Figure tolerance per mirror from the Maréchal criterion

A projection system forms a sharp image point when the waves from all parts of its pupil arrive in phase. A height error on any mirror can disturb these phases and lower the peak intensity. For N mirrors near normal incidence with independent errors, a wavefront budget of λ/14 rms (root mean square) leaves λ/(28√N) rms of surface error for each mirror. This result has three ingredients: the 14 comes from diffraction, a factor 2 from reflection, and √N from the statistics of the sum.

1. Premises and conventions

P1. The light has one wavelength λ and wavenumber k = 2π/λ, and it travels in vacuum between the mirrors. It is described by a scalar amplitude with time factor exp(−iωt). An extra optical path W then multiplies the amplitude by exp(ikW).

P2. One object point is imaged through an unobscured circular pupil filled with uniform amplitude. A pupil point has polar coordinates ρ and α, with ρ = 1 at the rim. Ray directions are expanded through second order in the image-side numerical aperture NA.

P3. With ideal mirrors, coatings included, the system is free of aberration.

P4. The figure error hⱼ of mirror j is the displacement of its surface from the design shape, measured along the local normal and positive toward the vacuum. The multilayer coating follows this displacement with its layers unchanged. The error varies slowly enough that each patch acts as a plane mirror shifted parallel to itself.

P5. Each ray keeps the route it has in the ideal system and carries any phase it acquires unchanged to the pupil. The ray through (ρ, α) therefore meets mirror j at a definite point, and hⱼ can be written as a function of ρ and α. The area these rays cover on a mirror is its footprint. One angle of incidence θⱼ, measured from the normal, applies across the footprint.

P6. A build is one manufactured set of N mirrors. Over the population of builds, the errors of different mirrors are statistically independent, and each has mean zero at every point.

Two averages are needed. Angle brackets denote the average over the pupil of one build,

⟨f⟩ = (1/π) ∫∫ f(ρ, α) ρ dρ dα,

with ρ running from 0 to 1 and α from 0 to 2π. The symbol E[f] denotes the average over builds.

2. From wavefront error to Strehl ratio

Let W(ρ, α) be the wavefront error, meaning the optical path of a ray minus its path in the ideal system. Each pupil point sends a plane wave toward the image, with transverse direction cosines −NA ρ cos α and −NA ρ sin α. Its axial direction cosine is √(1 − NA²ρ²), which P2 replaces by 1 − NA²ρ²/2.

At a point (x, y, z) measured from the ideal focus, with z along the axis, these waves add with equal weights. After the common factor exp(ikz) is dropped, the amplitude is

U = U₀ ⟨exp{ik[W − NA ρ(x cos α + y sin α) − NA²ρ²z/2]}⟩.   (1)

Here U₀ is the amplitude at the focus of the ideal system, as follows by setting W, x, y and z to zero.

Equation (1) shows that four components of W leave the shape of the image unchanged. A constant, called piston, changes the overall phase. Terms proportional to ρ cos α and ρ sin α, called tilt, are cancelled by a shift in x and y. A term proportional to ρ², called defocus, is cancelled by a shift in z.

We therefore subtract from W its least-squares fit by these four functions and observe the image at the shifted point. From here on W means the remainder, and the position of the image point lies outside the budget. Because piston is removed, ⟨W⟩ = 0, and the rms wavefront error is σ_W = √⟨W²⟩.

The Strehl ratio S is the intensity at the observation point divided by the ideal peak intensity |U₀|². With the phase error φ = kW, equation (1) gives

S = |⟨exp(iφ)⟩|² = ⟨cos φ⟩² + ⟨sin φ⟩².   (2)

The numerical aperture has dropped out. It sets the size of the image point through (1), while the relative loss of peak intensity is fixed by the distribution of phase over the pupil.

3. The Maréchal criterion

Write s = kσ_W for the rms phase error, so that ⟨φ²⟩ = s². Keep the shape of φ fixed and let its size tend to zero. The Taylor series of the cosine gives ⟨cos φ⟩ = 1 − s²/2 + O(s⁴). In the series of the sine the linear term averages to zero, so ⟨sin φ⟩ = O(s³). Squaring and adding as in (2) gives

S = 1 − s² + O(s⁴).   (3)

To second order the loss depends on the rms value and not on the shape of the error. This is the reason for writing the budget in rms terms.

A tolerance needs a statement that holds at finite s. Since |sin v| ≤ |v| for any real v, we have cos φ = 1 − 2 sin²(φ/2) ≥ 1 − φ²/2 at every pupil point. Averaging over the pupil preserves the inequality:

⟨cos φ⟩ ≥ 1 − s²/2.   (4)

For s² ≤ 2 the right side is not negative, so both sides may be squared. The term ⟨sin φ⟩² in (2) cannot be negative, and leaving it out cannot raise the sum. Hence

S ≥ (1 − s²/2)² = (1 − 2π²σ_W²/λ²)²,  for s² ≤ 2.   (5)

This is Maréchal's inequality. It holds for any shape of wavefront error and agrees with (3) through second order.

We adopt the convention that the image is acceptable when S is at least S₀ = 0.8. By (5), this is assured if 1 − s²/2 ≥ √S₀, that is, if s² ≤ 2(1 − √S₀). Substituting s = 2πσ_W/λ and solving for σ_W gives

σ_W ≤ λ √[2(1 − √S₀)]/(2π) = λ/13.67.

Rounding the denominator up to the next whole number tightens the condition and gives the Maréchal criterion,

σ_W ≤ λ/14.   (6)

At this limit s = π/7 = 0.449 rad, and (5) guarantees a Strehl ratio of at least (1 − π²/98)² = 0.809. The criterion is thus a sufficient condition for acceptance.

4. The wavefront error from one mirror

Consider one patch of a mirror. Let ξ run along the surface in the plane of incidence, and let ζ run along the normal into the vacuum, with the design surface at ζ = 0. The incident and reflected waves are

incident: exp[ik(ξ sin θ − ζ cos θ)],
reflected: r exp[ik(ξ sin θ + ζ cos θ)].

The complex coefficient r contains the whole response of the multilayer at the angle θ.

Now shift the patch, with its coating, to ζ = h, and measure height from the new surface by ζ′ = ζ − h. In this coordinate the incident wave reads

exp(−ikh cos θ) exp[ik(ξ sin θ − ζ′ cos θ)].

It is the original incident wave multiplied by a constant. By P4 the coating is unchanged, so it reflects this wave with the same r and produces

r exp(−ikh cos θ) exp[ik(ξ sin θ + ζ′ cos θ)].

Substituting ζ′ = ζ − h supplies a second factor exp(−ikh cos θ). The reflected wave is therefore the original one multiplied by exp(−2ikh cos θ). Comparison with exp(ikW) in P1 identifies the contribution of mirror j:

Wⱼ = −2hⱼ cos θⱼ.   (7)

The minus sign says that a bump shortens the path. The factor 2 arises because the path is shortened on the way in and again on the way out. The coefficient r has cancelled, so under P4 the conversion from height to path does not depend on the materials or the reflectance of the coating.

5. Adding the mirrors

By P5 a ray collects one phase factor at each mirror. The factors multiply, so the path errors add:

W = −2 Σⱼ hⱼ cos θⱼ,  j = 1, …, N.   (8)

A least-squares fit is linear in the function being fitted. Removing piston, tilt and defocus from the sum is therefore the same as removing them from each hⱼ, and from here on hⱼ means that remainder. The removal acts on each mirror separately and linearly, so it preserves the independence and zero mean of P6.

Squaring (8) and averaging over the pupil gives, for one build,

σ_W² = 4 Σⱼ cos²θⱼ ⟨hⱼ²⟩ + 8 Σ_(i<j) cos θᵢ cos θⱼ ⟨hᵢhⱼ⟩.   (9)

The second sum runs over the N(N − 1)/2 pairs of mirrors. The overlap ⟨hᵢhⱼ⟩ is positive when two errors tend to advance the same rays and negative when they tend to compensate.

Next average over builds. The two averages are linear operations and may be exchanged. For different mirrors, independence turns the mean of a product into the product of the means, and each of these is zero:

E[⟨hᵢhⱼ⟩] = ⟨E[hᵢ] E[hⱼ]⟩ = 0,  for i ≠ j.

Define the rms figure error σⱼ of mirror j by σⱼ² = E[⟨hⱼ²⟩]. It refers to the footprint of the chosen image point, weighted by pupil area. Equation (9) becomes

E[σ_W²] = 4 Σⱼ σⱼ² cos²θⱼ.   (10)

Independent errors thus add in their squares.

6. The tolerance per mirror

We impose criterion (6) on the mean square, E[σ_W²] ≤ (λ/14)², and give every mirror the same allowance, σⱼ = σ_h. Equation (10) then requires 4σ_h² Σⱼ cos²θⱼ ≤ (λ/14)². Taking the square root gives

σ_h ≤ λ/[28 √(Σⱼ cos²θⱼ)].   (11)

At normal incidence each cosine is 1 and the sum equals N, which gives the result

σ_h ≤ λ/(28√N).   (12)

At other angles the sum is smaller than N, so (12) remains sufficient. If no angle exceeds θ_max, the sum is at least N cos²θ_max, and the limit (11) exceeds the limit (12) by a factor of at most 1/cos θ_max. This factor bounds what is given away by treating near-normal incidence as normal.

The tolerance is proportional to the wavelength and falls as the square root of the mirror count. For an extended field it applies to each image point separately, with that point's footprints.

7. What the tolerance guarantees

Equation (12) controls the mean Strehl ratio. By (2), S ≥ ⟨cos φ⟩², and the mean of a square is at least the square of the mean. Inequality (4) holds for every build and can be averaged as well. When (12) is met, E[s²] ≤ π²/49, which is below 2, and therefore

E[S] ≥ (E[⟨cos φ⟩])² ≥ (1 − E[s²]/2)² ≥ 0.809.

No particular probability distribution was needed for this step.

A single build can differ from the mean, because its overlaps in (9) need not vanish. Suppose each of its mirrors has ⟨hⱼ²⟩ ≤ σ_h². The Cauchy–Schwarz inequality limits each overlap to σ_h², and (9) gives

σ_W² ≤ 4σ_h²[N + N(N − 1)] = 4N²σ_h².

Equality occurs at normal incidence when all mirrors carry the same error map at the full allowance. To meet (6) in every build, whatever the relation between the errors, the allowance at normal incidence must therefore be

σ_h ≤ λ/(28N).   (13)

This is tighter than (12) by the factor √N.

The scatter between builds can be calculated in a simple model at normal incidence. Let each figure error be a sum of M shapes that are orthonormal over the pupil: each has unit mean square, and different shapes have zero overlap. Give each shape the amplitude +σ_h/√M or −σ_h/√M, with all signs independent and equally likely. Every mirror then has rms error σ_h. If Tₘ is the sum of the N signs belonging to shape m, equation (8) gives

σ_W² = (4σ_h²/M) Σₘ Tₘ².

When a power of Tₘ is multiplied out, a term survives averaging if each sign in it appears an even number of times. This gives E[Tₘ²] = N and E[Tₘ⁴] = N + 3N(N − 1). The variance of Tₘ² is the second quantity minus the square of the first, namely 2N(N − 1).

The M terms are independent, so their sum has mean MN and variance 2MN(N − 1). The standard deviation of σ_W² divided by its mean is then

δ = √[2(N − 1)/(NM)].   (14)

In this model, the more shapes share the error, the more closely the builds cluster around the mean (10).

8. Numerical illustration

Take a four-mirror engineering test stand with NA = 0.1 and λ = 13.4 nm, treated as a model system that obeys P1 to P6. The wavefront budget (6) is

λ/14 = 0.957 nm rms.

The aperture lets us express this budget as a distance along the axis. The variance of ρ² over the pupil is 1/3 − 1/4 = 1/12, so by (1) an uncorrected focus shift z produces an rms path error NA²|z|/(4√3). That error equals λ/14 at |z| = 663 nm.

With N = 4, equation (12) gives the figure tolerance

σ_h = λ/56 = 0.239 nm rms per mirror.

For assumed angles of incidence of 0.05, 0.1, 0.2 and 0.1 rad, equation (11) gives 0.241 nm, which is larger by 0.78 percent. The rest of the illustration uses normal incidence.

To check the budget against the diffraction integral, put u = ρ² and assume four error shapes:

f₁ = √6 u cos 2α,
f₂ = √6 u sin 2α,
f₃ = √5 (6u² − 6u + 1),
f₄ = √7 (20u³ − 30u² + 12u − 1).

These are two orientations of astigmatism and two orders of spherical aberration. They are orthonormal and contain no piston, tilt or defocus. A mirror with error σ_h fⱼ contributes the phase −b fⱼ, where b = 2kσ_h = 0.224 rad.

First give each mirror its own shape, hⱼ = σ_h fⱼ. All overlaps in (9) vanish, so σ_W = λ/14. Since f₁ + f₂ = √12 u cos(2α − π/4), the average over α in (2) produces the Bessel function J₀, leaving

S = |∫₀¹ J₀(√12 bu) exp[−ib(f₃ + f₄)] du|² = 0.822.

This lies above the bound of 0.809, as (5) requires.

Next give all four mirrors the shape f₃ with independent signs, which is the model of section 7 with M = 1. With T the sum of the four signs, σ_W = 2σ_h|T| and S = |∫₀¹ exp(−ibTf₃) du|². The 16 equally likely builds fall into three groups:

• In 6 builds T = 0. The errors cancel, and S = 1.
• In 8 builds |T| = 2. Then σ_W = 0.957 nm and S = 0.815.
• In 2 builds |T| = 4. Then σ_W = 1.91 nm and S = 0.427.

The mean of σ_W² over these builds is (λ/14)², and the mean Strehl ratio is 0.836, above the guaranteed value. One build in eight nevertheless fails, although each of its mirrors meets the tolerance. By (14), the relative scatter δ is 1.22 here, and it falls to 0.224 if the error is spread over an assumed M = 30 shapes.

The Strehl ratio depends little on the shape of the error up to $\sigma_W = \lambda/14$, and it stays above Maréchal's bound (5) as the curves separate at larger errors. The figure plots the bound and the diffraction integral against $\sigma_W$ at λ = 13.4 nm, for the four shapes in equal parts and for $f_3$ alone. The builds with $|T| = 2$ lie at the limit of the budget, just above $S_0$ = 0.8, while those with $|T| = 4$ have twice that error and fall to $S$ = 0.427.

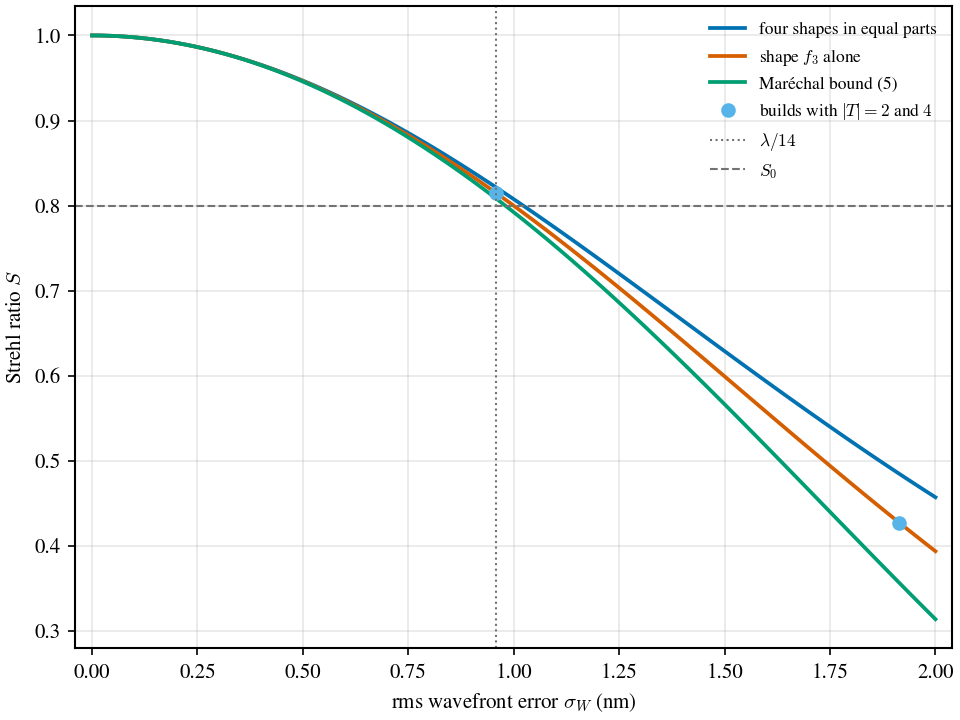

For this model test stand, 0.239 nm rms per mirror keeps the mean Strehl ratio above 0.8 when the errors are independent. The tighter allowance (13), 0.120 nm rms per mirror, keeps the Strehl ratio above 0.8 in every build.